# Sand time and limiting current in a binary electrolyte

## 1. Premises and conventions

A 1:1 salt fills the gap $0<x<L$ between two parallel planar electrodes of the metal M. The salt gives the ions M$^+$ and A$^-$.

- **Electrodes.** The cathode (M$^+$ + e$^-$ → M) is at $x=0$, the anode (M → M$^+$ + e$^-$) at $x=L$. M$^+$ alone reacts; A$^-$ is blocked at both surfaces. The surfaces stay flat and fixed.
- **Current.** From $t=0$ a constant current density of magnitude $i>0$ flows through the electrolyte from anode to cathode, that is, in the $-x$ direction.
- **Electrolyte.** The salt is fully dissociated and stays dissolved. The solvent is at rest, the temperature $T$ is uniform, and the ions obey the Nernst–Planck equations with constant diffusivities $D_+$ and $D_-$.
- **Electroneutrality.** Both ions have the same concentration $c(x,t)$.
- **Start.** $c(x,0)=c_0$, uniform.

Fluxes $N_\pm$ count positive along $+x$. The potential $\Phi$ is scaled as $\varphi=F\Phi/(RT)$. Subscripts $x$ and $t$ on $c$, $\varphi$ and $w$ denote partial derivatives.

**Claim.** With

$$D=\frac{2D_+D_-}{D_++D_-},\qquad t_-=1-t_+=\frac{D_-}{D_++D_-},\qquad i_{\lim}=\frac{2Fc_0D}{t_-L},$$

the cathode concentration reaches zero at a finite time $\tau$ if and only if $i>i_{\lim}$. For $i/i_{\lim}\to\infty$, the ratio of $\tau$ to the Sand time

$$\tau_S=\pi D\left(\frac{Fc_0}{2\,i\,t_-}\right)^2$$

tends to 1.

## 2. From two ions to one diffusion equation

The Nernst–Planck fluxes are

$$N_+=-D_+(c_x+c\,\varphi_x),\qquad N_-=-D_-(c_x-c\,\varphi_x).$$

Divide each by its diffusivity and add. The migration terms cancel:

$$\frac{N_+}{D_+}+\frac{N_-}{D_-}=-2c_x.$$

The current density along $+x$ is $-i$, so

$$N_+-N_-=-\frac iF .$$

This holds at every $x$: subtracting the two ion balances $c_t=-\partial N_\pm/\partial x$ shows that $N_+-N_-$ does not depend on $x$.

Solve the two linear equations for the fluxes:

$$N_+=-D\,c_x-t_+\frac iF,\qquad N_-=-D\,c_x+t_-\frac iF .$$

Where $c_x=0$, the anion carries the fraction $t_-$ of the current. This identifies $t_-$ as the anion transference number.

Insert $N_-$ into the anion balance. Since $t_-i/F$ is constant,

$$c_t=D\,c_{xx}.$$

The anion is blocked, so $N_-=0$ at both electrodes:

$$c_x(0,t)=c_x(L,t)=g,\qquad g=\frac{t_-\,i}{FD}>0 .$$

The current enters the problem through the boundary slope $g$.

## 3. Steady profile and limiting current

A steady solution has $c_{xx}=0$ and slope $g$, so it is a straight line. Its constant follows from conservation of anions: none enter or leave, so the mean of $c$ stays $c_0$. Hence

$$c_\infty(x)=c_0+g\left(x-\frac L2\right),\qquad c_\infty(0)=c_0-\frac{gL}2 .$$

The cathode value is zero when $gL=2c_0$, that is, when $t_-iL/(FD)=2c_0$. This gives

$$i_{\lim}=\frac{2Fc_0D}{t_-L}.$$

With the ratio $r=i/i_{\lim}$, the definition of $g$ becomes $gL/2=r\,c_0$, so $c_\infty(0)=c_0(1-r)$.

Because $D/t_-=2D_+$, the same limit reads $i_{\lim}=4Fc_0D_+/L$. At fixed $D_+$ it does not depend on $D_-$.

## 4. Transient profile

Write $c=c_\infty(x)+w(x,t)$. Then

$$w_t=Dw_{xx},\qquad w_x(0,t)=w_x(L,t)=0,\qquad w(x,0)=-g\left(x-\frac L2\right).$$

The functions $\cos(n\pi x/L)\,e^{-n^2\pi^2Dt/L^2}$ satisfy the equation and both boundary conditions. The cosine coefficients of the initial value are

$$a_n=\frac2L\int_0^L\left[-g\left(x-\frac L2\right)\right]\cos\frac{n\pi x}L\,dx=\frac{2gL\,[1-(-1)^n]}{n^2\pi^2},\qquad n\ge1,$$

and the mean term is zero. Even $n$ drop out, and odd $n$ give $4gL/(n^2\pi^2)$:

$$c(x,t)=c_0+g\left(x-\frac L2\right)+\frac{4gL}{\pi^2}\sum_{n\ \mathrm{odd}}\frac{1}{n^2}\cos\frac{n\pi x}L\;e^{-n^2\pi^2Dt/L^2},$$

where the sum runs over positive odd $n$.

Set $x=0$, use $gL/2=rc_0$, and define $\theta=Dt/L^2$:

$$c(0,t)=c_0\,[1-r\,S(\theta)],\qquad S(\theta)=1-\frac8{\pi^2}\sum_{n\ \mathrm{odd}}\frac{e^{-n^2\pi^2\theta}}{n^2}.$$

**Where depletion comes first.** The slope $c_x$ also obeys the diffusion equation, with boundary values $g$ and initial value 0. The maximum principle for bounded solutions gives $0\le c_x\le g$. So $c$ is smallest at the cathode, and while $c(0,t)>0$ the concentration is positive throughout the gap.

## 5. Criterion for depletion

Three properties of $S$ are needed.

- $S(0)=0$, because $\sum_{n\ \mathrm{odd}}1/n^2=\pi^2/8$.
- $S$ is continuous and strictly increasing. The series converges uniformly for $\theta\ge0$, and each exponential falls with $\theta$.
- $S\to1$ as $\theta\to\infty$, with $S<1$ at every finite $\theta$.

The cathode concentration vanishes when

$$S\!\left(\frac{D\tau}{L^2}\right)=\frac1r=\frac{i_{\lim}}i .$$

- $i>i_{\lim}$: the right side lies between 0 and 1, so there is one finite solution $\tau$.
- $i=i_{\lim}$: $c(0,t)$ tends to zero as $t\to\infty$ but is positive at every finite time.
- $i<i_{\lim}$: $c(0,t)$ stays above $c_0(1-r)>0$.

This proves the first part of the claim.

**What happens at $\tau$.** At the cathode $N_-=0$ requires $c\,\varphi_x=c_x=g$, so $\varphi_x=g/c(0,t)$. The field needed to sustain $i$ grows without bound as $t\to\tau$. The constant-current solution therefore ends at $\tau$.

The deviation $c-c_0$ is antisymmetric about the midplane, so $c(0,t)+c(L,t)=2c_0$. At $\tau$ the anode concentration is $2c_0$, and the premises of constant diffusivities and dissolved salt must hold up to that value.

## 6. Short times and the Sand formula

For large $r$ the condition $S=1/r$ selects small $\theta$, where the series in $S$ converges slowly. Differentiate term by term for $\theta>0$:

$$S'(\theta)=8\sum_{n\ \mathrm{odd}}e^{-n^2\pi^2\theta}=4\sum_{k=-\infty}^{\infty}e^{-(2k+1)^2\pi^2\theta}.$$

The last step counts each odd $n$ with both signs and halves the prefactor. Poisson summation, with the shift by one half in $(2k+1)^2=4(k+\tfrac12)^2$ producing the factor $(-1)^m$, gives

$$\sum_{k=-\infty}^{\infty}e^{-4\pi^2\theta(k+1/2)^2}=\sum_{m=-\infty}^{\infty}(-1)^m\int_{-\infty}^{\infty}e^{-4\pi^2\theta y^2}\cos(2\pi my)\,dy .$$

Each Gaussian integral equals $e^{-m^2/(4\theta)}/(2\sqrt{\pi\theta})$. Therefore

$$S'(\theta)=\frac{2}{\sqrt{\pi\theta}}\,B(\theta),\qquad B(\theta)=1+2\sum_{m=1}^{\infty}(-1)^m e^{-m^2/(4\theta)} .$$

The terms of the sum alternate in sign and decrease in size, so

$$1-2e^{-1/(4\theta)}<B(\theta)<1 .$$

Integrate from 0, where $S=0$. Since $e^{-1/(4\theta)}$ increases with $\theta$, its value at the upper limit bounds it over the whole interval:

$$4\sqrt{\frac\theta\pi}\left(1-2e^{-1/(4\theta)}\right)<S(\theta)<4\sqrt{\frac\theta\pi}.$$

Now put $\theta_\tau=D\tau/L^2$ and $S(\theta_\tau)=1/r$. Replacing $S$ by its upper bound defines a time $\tau_S$ through $4\sqrt{D\tau_S/(\pi L^2)}=1/r$:

$$\tau_S=\frac{\pi L^2}{16D}\left(\frac{i_{\lim}}i\right)^2=\frac{\pi L^2}{16D}\cdot\frac{4F^2c_0^2D^2}{t_-^2L^2i^2}=\pi D\left(\frac{Fc_0}{2\,i\,t_-}\right)^2 .$$

The gap $L$ cancels. Multiply the two bounds on $S(\theta_\tau)$ by $r$ and use $4r\sqrt{\theta_\tau/\pi}=\sqrt{\tau/\tau_S}$:

$$1<\sqrt{\frac{\tau}{\tau_S}}<\frac1{1-2e^{-1/(4\theta_\tau)}}\qquad\text{if }2e^{-1/(4\theta_\tau)}<1 .$$

As $r\to\infty$, $S(\theta_\tau)=1/r\to0$. Since $S$ is continuous and strictly increasing from $S(0)=0$, also $\theta_\tau\to0$. The right bound then tends to 1, and $\tau/\tau_S\to1$. This proves the second part of the claim. The left bound adds that $\tau>\tau_S$ for every $i>i_{\lim}$.

For $\theta\to0$ the cathode concentration follows $c(0,t)\simeq c_0-2g\sqrt{Dt/\pi}$, the square-root law whose zero is $\tau_S$.

## 7. Illustration: Na / NaPF$_6$ in glyme / Na

Here M$^+$ is Na$^+$ and A$^-$ is PF$_6^-$. Take a model cell with $c_0=$ 1000 mol/m³ and $L=$ 1 mm. The diffusivities are assumed parameters: $D_+=$ 2 × 10⁻¹⁰ m²/s and $D_-=$ 3 × 10⁻¹⁰ m²/s. All results below belong to this model cell.

**Transport parameters.** $D=$ 2.40 × 10⁻¹⁰ m²/s and $t_-=$ 0.600.

**Limiting current density.** $i_{\lim}=2Fc_0D/(t_-L)=$ 77.2 A/m².

**Three applied currents.** The Sand time comes from its closed formula, $\tau$ from the numerical root of $S(D\tau/L^2)=i_{\lim}/i$.

| $i$ (A/m²) | $i/i_{\lim}$ | $\tau_S$ (s) | $\tau$ (s) |
|---|---|---|---|
| 50 | 0.648 | 1950 | no depletion |
| 100 | 1.30 | 487 | 535 |
| 200 | 2.59 | 122 | 122 |

- At the lowest current the Sand formula still returns a time, but $i<i_{\lim}$: the cathode concentration tends to $c_0(1-i/i_{\lim})=$ 352 mol/m³ and does not reach zero.
- At the middle current depletion occurs, and $\tau$ exceeds $\tau_S$ by 9.8 %.
- At the highest current $\tau$ and $\tau_S$ agree to within one part in a thousand. The model cell then depletes at its cathode after 122 s.

The full depletion time $\tau$ and the Sand time $\tau_S$ agree at high current and separate as $i$ falls towards $i_{\lim}$. Each curve pairs an applied current density with its depletion time, for the model cell with $c_0=$ 1000 mol/m³, $L=$ 1 mm and the diffusivities above. The full curve levels off at $i_{\lim}$, while the Sand curve passes below it and returns times for currents that never deplete the cathode.

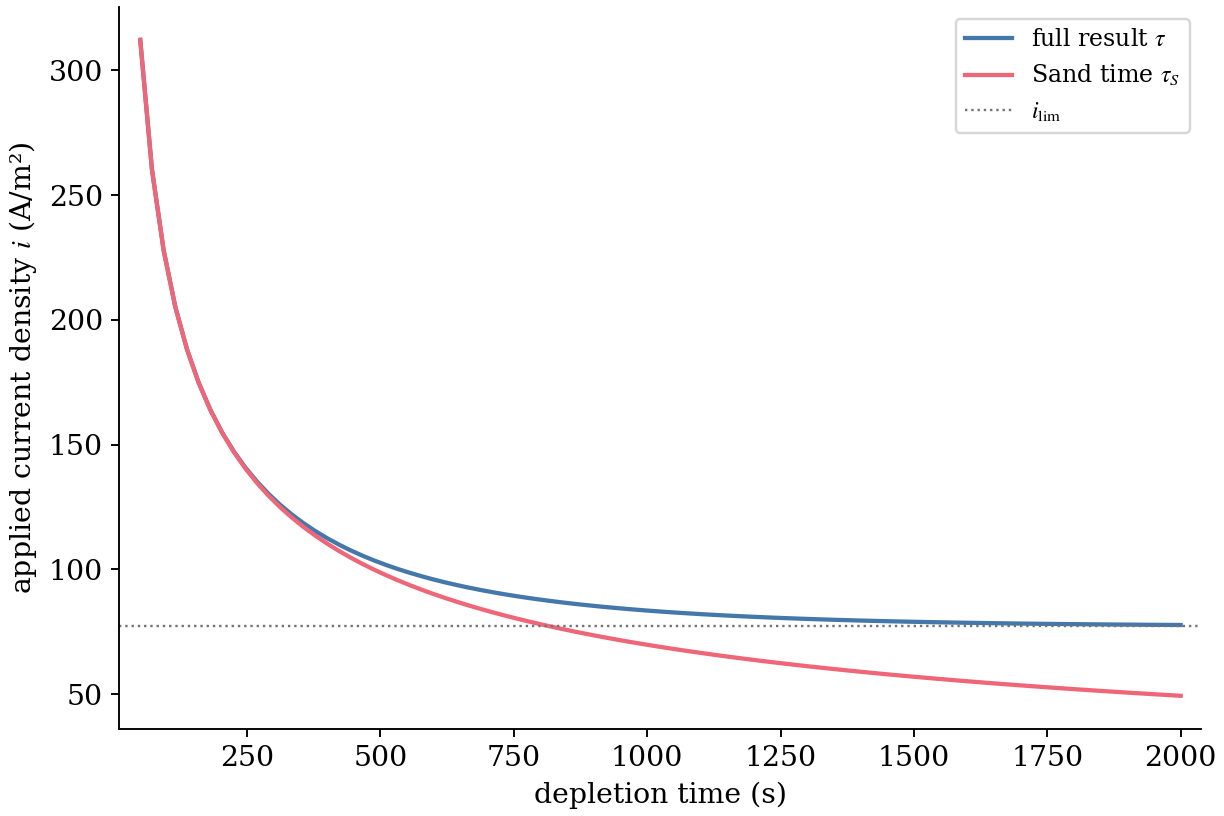

